Dear Ingrid,

In thermal equilibrium a deep level returns electrons to the conduction band as often as it captures them, and this balance fixes its emission rate. The eight problems below derive that rate and apply it to the platinum level in silicon at Ec − 0.23 eV.

Conventions. T is the lattice temperature, k Boltzmann's constant, h Planck's constant and m₀ the free-electron mass. "Filled" means that the centre holds one electron more than when it is "empty". Its states in these two conditions have degeneracies g_filled and g_empty. Et is the energy of a filled state minus that of an empty one, with no degeneracy term hidden in it, and ΔE = Ec − Et is the depth of the level. The centre exchanges electrons with the conduction band alone; holes and light play no part. All rates are per centre.

PROBLEM 1. How full is the level in equilibrium?

Find the filled fraction f for a Fermi level EF.

Solution. In the grand canonical ensemble a state with N electrons and energy E has the weight exp[−(E − N·EF)/kT]. Count energy and electrons from the empty centre. The empty states then have the total weight g_empty, and the filled states have g_filled exp[−(Et − EF)/kT]. The ratio of the two is

f/(1 − f) = (g_filled/g_empty) exp[−(Et − EF)/kT],

and therefore

f = 1 / {1 + (g_empty/g_filled) exp[(Et − EF)/kT]}.

Half filling occurs at EF = Et + kT ln(g_empty/g_filled). I call this energy E½. It coincides with Et when the two degeneracies are equal.

PROBLEM 2. How many electrons are there to capture?

The conduction band is one spherical parabolic valley of effective mass m*, with two spin states. Find the electron density n when EF lies many kT below Ec.

Solution. Let x = p²/2m* be the energy above Ec. The number of states per volume with momentum below p is 2·(4π/3)p³/h³. Inserting p = (2m*x)^(1/2) and differentiating with respect to x gives the density of states

D(x) = 4π(2m*)^(3/2) x^(1/2) / h³.

With EF far below the band edge, each state is occupied with the Boltzmann probability exp[−(Ec + x − EF)/kT]. The remaining integral is

∫₀^∞ x^(1/2) exp(−x/kT) dx = (√π/2)(kT)^(3/2),

so that

n = Nc exp[−(Ec − EF)/kT], with Nc = 2(2πm*kT/h²)^(3/2).

PROBLEM 3. Which velocity belongs to the cross section?

An electron of speed v is captured by an empty centre with the microscopic cross section σ(v), averaged over the empty states and summed over the filled ones. Express the capture rate through the rms velocity, and find what this choice does to a constant cross section σ₀.

Solution. Electrons of speed v contribute σ(v)·v times their density. Summed over all speeds, the capture rate of an empty centre is n⟨σv⟩, where the average runs over the thermal distribution of Problem 2. I define the reported cross section by

σn = ⟨σv⟩/vth, with vth = √⟨v²⟩.

The capture rate is then σn·vth·n by definition, whatever the speed dependence of σ.

The thermal weight is x^(1/2) exp(−x/kT), and v = √(2x/m*). The two averages needed are

⟨v²⟩ = 3kT/m*, hence vth = √(3kT/m*),
⟨v⟩ = √(8kT/πm*).

For constant σ₀ we have ⟨σv⟩ = σ₀⟨v⟩, and so

σn = σ₀ √(8/3π) = 0.921 σ₀.

A cross section quoted with the mean speed therefore has to be multiplied by this factor before it is used with the rms velocity.

PROBLEM 4. What is the emission rate?

Find the rate en at which a filled centre emits its electron.

Solution. Capture takes place at empty centres and emission at filled ones. Detailed balance requires, in equilibrium,

en·f = σn·vth·n·(1 − f).

Solve for en and insert the ratio from Problem 1:

en = σn·vth·n·(g_empty/g_filled) exp[(Et − EF)/kT].

Now insert n from Problem 2. The exponents add up to

(Et − EF)/kT − (Ec − EF)/kT = −(Ec − Et)/kT.

The Fermi level has dropped out:

en = σn·vth·Nc·(g_empty/g_filled) exp[−(Ec − Et)/kT].

The same result can be reached energy by energy. Take a constant σ₀ and apply detailed balance to the electrons between x and x + dx. The filled centre then emits into this interval at the rate

σ₀·v(x)·D(x)·(g_empty/g_filled) exp[−(ΔE + x)/kT] dx.

Since v(x)D(x) = 16πm*x/h³, integration over x gives

en = σ₀·(16πm*(kT)²/h³)·(g_empty/g_filled) exp(−ΔE/kT).

The factor 16πm*(kT)²/h³ equals ⟨v⟩Nc, and σ₀⟨v⟩ = σn·vth by Problem 3. The two routes agree.

The degeneracy ratio can also be absorbed into the level. With E½ from Problem 1,

en = σn·vth·Nc exp[−(Ec − E½)/kT].

A formula without degeneracies thus requires E½ in the exponent. Using E½ and keeping the ratio as well would count the degeneracies twice.

To use en away from equilibrium I add four premises. The lattice and the internal states of the centre remain thermal at T. The band states that receive the electron are almost empty. Free carriers do not assist the emission. The electric field does not change it. Under these premises a filled centre emits at the same rate in your depletion layer as in neutral material at the same temperature.

PROBLEM 5. Where does the T² come from?

Collect the temperature dependence of vth·Nc and evaluate its coefficient.

Solution. The velocity contributes T^(1/2) and the density of states T^(3/2). Their product is

vth·Nc = √(3kT/m*) · 2(2πm*kT/h²)^(3/2) = 2√3 (2π)^(3/2) m*k²T²/h³.

Hence

en/T² = γ·σn·(g_empty/g_filled) exp(−ΔE/kT),

γ = 2√3 (2π)^(3/2) m*k²/h³ = 3.256 × 10²¹ (m*/m₀) cm⁻² s⁻¹ K⁻².

This coefficient belongs to one spherical valley and to the rms velocity. With the mean speed the coefficient is 16πm*k²/h³, or 3.000 × 10²¹ (m*/m₀) in the same units, and its partner is σ₀. Pairing σ₀ with the rms coefficient would make the rate too large by the factor √(3π/8) = 1.09.

PROBLEM 6. What does your Arrhenius line return?

You plot ln(en/T²) against 1/kT. Suppose that capture is thermally activated, σn = σ∞ exp(−Eσ/kT), and that the depth shifts linearly with temperature, ΔE = E₀ − αT. Find the slope and the intercept.

Solution. The shift enters the exponent as

−ΔE/kT = −E₀/kT + α/k.

Its temperature-dependent part has turned into a constant. With the activated cross section inserted,

ln(en/T²) = ln[γσ∞(g_empty/g_filled) exp(α/k)] − (E₀ + Eσ)/kT.

The plot is a straight line of slope −(E₀ + Eσ). The slope alone cannot separate the depth from the capture barrier. The energy it contains is E₀, the depth extrapolated linearly to T = 0, and not the depth at the temperature of the measurement.

If you divide the exponential of the intercept by γ, you obtain the apparent cross section

σapp = σ∞(g_empty/g_filled) exp(α/k).

It equals σn when the degeneracies are equal, the capture barrier is zero and the level does not shift.

Plotting ln en without the division by T² changes the local slope to −(E₀ + Eσ + 2kT). The additional 2kT comes from the T² in the prefactor.

PROBLEM 7. How does the occupancy move?

The electron density n is held constant from t = 0, when the occupancy is f(0). Find f(t), first for general n and then for a depletion layer with n = 0.

Solution. Write c = σn·vth·n for the capture rate. Empty centres gain electrons and filled ones lose them:

df/dt = c(1 − f) − en·f.

This linear equation has the solution

f(t) = f∞ + [f(0) − f∞] exp[−(c + en)t], with f∞ = c/(c + en).

The occupancy relaxes with the sum of the two rates. If n has its equilibrium value, inserting en from Problem 4 turns f∞ into the equilibrium occupancy of Problem 1, as it must.

In the depletion layer c = 0, and

f(t) = f(0) exp(−en·t).

The time constant of this decay is 1/en. An exponential transient proportional to the trapped charge therefore gives en directly.

PROBLEM 8. The platinum level in silicon

Take the level at Ec − 0.23 eV. Find its emission rate at 100, 120 and 140 K, the temperature at which it emits at 50 s⁻¹, and its occupancy in a pulse experiment at 120 K.

The depth is the given datum. Everything else is a model. I assume one spherical valley with m*/m₀ = 1, a constant σn = 5 × 10⁻¹⁵ cm², and degeneracies g_empty = 2 and g_filled = 1. I also assume that the depth does not shift with temperature. The rates below are those of this model level.

Solution, part (a): the rates. Problem 5 gives en = A·T² exp(−ΔE/kT), with

A = γσn(g_empty/g_filled) = 3.26 × 10⁷ s⁻¹ K⁻².

The results are:

T = 100 K: en = 0.834 s⁻¹, 1/en = 1.20 s
T = 120 K: en = 103 s⁻¹, 1/en = 0.00974 s
T = 140 K: en = 3350 s⁻¹, 1/en = 2.98 × 10⁻⁴ s

At 120 K the separate factors are vth = 7.39 × 10⁶ cm/s and Nc = 6.35 × 10¹⁸ cm⁻³, and their use in the formula of Problem 4 gives the same rate. Turning the degeneracy ratio upside down would make every rate in the list 4 times too small.

Part (b): the temperature for a chosen rate. Let r = 50 s⁻¹ and set A·T² exp(−ΔE/kT) = r. With z = ΔE/2kT, a square root and a rearrangement give

z·exp(z) = (ΔE/2k)√(A/r).

The solution is z = W[(ΔE/2k)√(A/r)], where W is the principal branch of the Lambert function, defined by W(y)·exp[W(y)] = y. Thus

T = ΔE / {2k·W[(ΔE/2k)√(A/r)]} = 116.5 K.

A rate window set to r is centred on the model level at this temperature.

The emission rate climbs steeply with temperature, by a factor of 4020 between 100 and 140 K, and crosses the chosen rate r at 116.5 K. The curve is en = A·T² exp(−ΔE/kT) on a logarithmic scale, with ΔE = 0.23 eV, m*/m₀ = 1, σn = 5 × 10⁻¹⁵ cm², g_empty = 2 and g_filled = 1 held fixed.

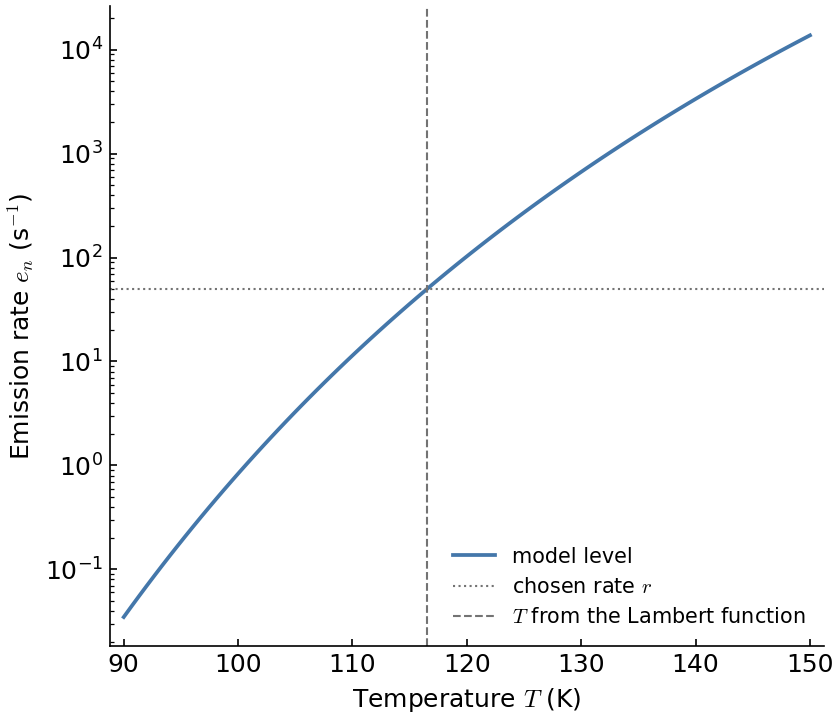

Part (c): filling and emptying. Start with empty centres at 120 K and apply a filling pulse of 10⁻⁶ s, during which the assumed electron density is n = 10¹⁵ cm⁻³. From Problem 2, EF then lies 8.76 kT below Ec, which satisfies the premise of that problem.

The capture rate is c = σn·vth·n = 3.69 × 10⁷ s⁻¹, so the filling time constant 1/(c + en) is 2.71 × 10⁻⁸ s. Problem 7 with f(0) = 0 leaves an empty fraction of 2.78 × 10⁻⁶ at the end of the pulse. The level is practically full.

Now deplete the region, so that n = 0. After a further 0.01 s the filled fraction is

f = 0.358.

Part (d): back from the rates to the depth. Use the rates at T₁ = 100 K and T₃ = 140 K as if they were your data. The T²-corrected pair gives

k·ln[(en(T₃)/T₃²)/(en(T₁)/T₁²)] / (1/T₁ − 1/T₃) = 0.230 eV,

which is the depth put in. Without the division by T², the same pair gives 0.250 eV. The excess is

2k·ln(T₃/T₁)/(1/T₁ − 1/T₃) = 20.3 meV,

the two-point form of the 2kT in Problem 6.

The exponential of the corrected line's intercept, divided by γ, gives σapp = 1.00 × 10⁻¹⁴ cm². Dividing this by g_empty/g_filled restores the assumed σn. The half-filling energy E½ at 120 K lies 7.17 meV above Et, so a depth measured from E½ is smaller than ΔE by that amount.

Yours,
Tomas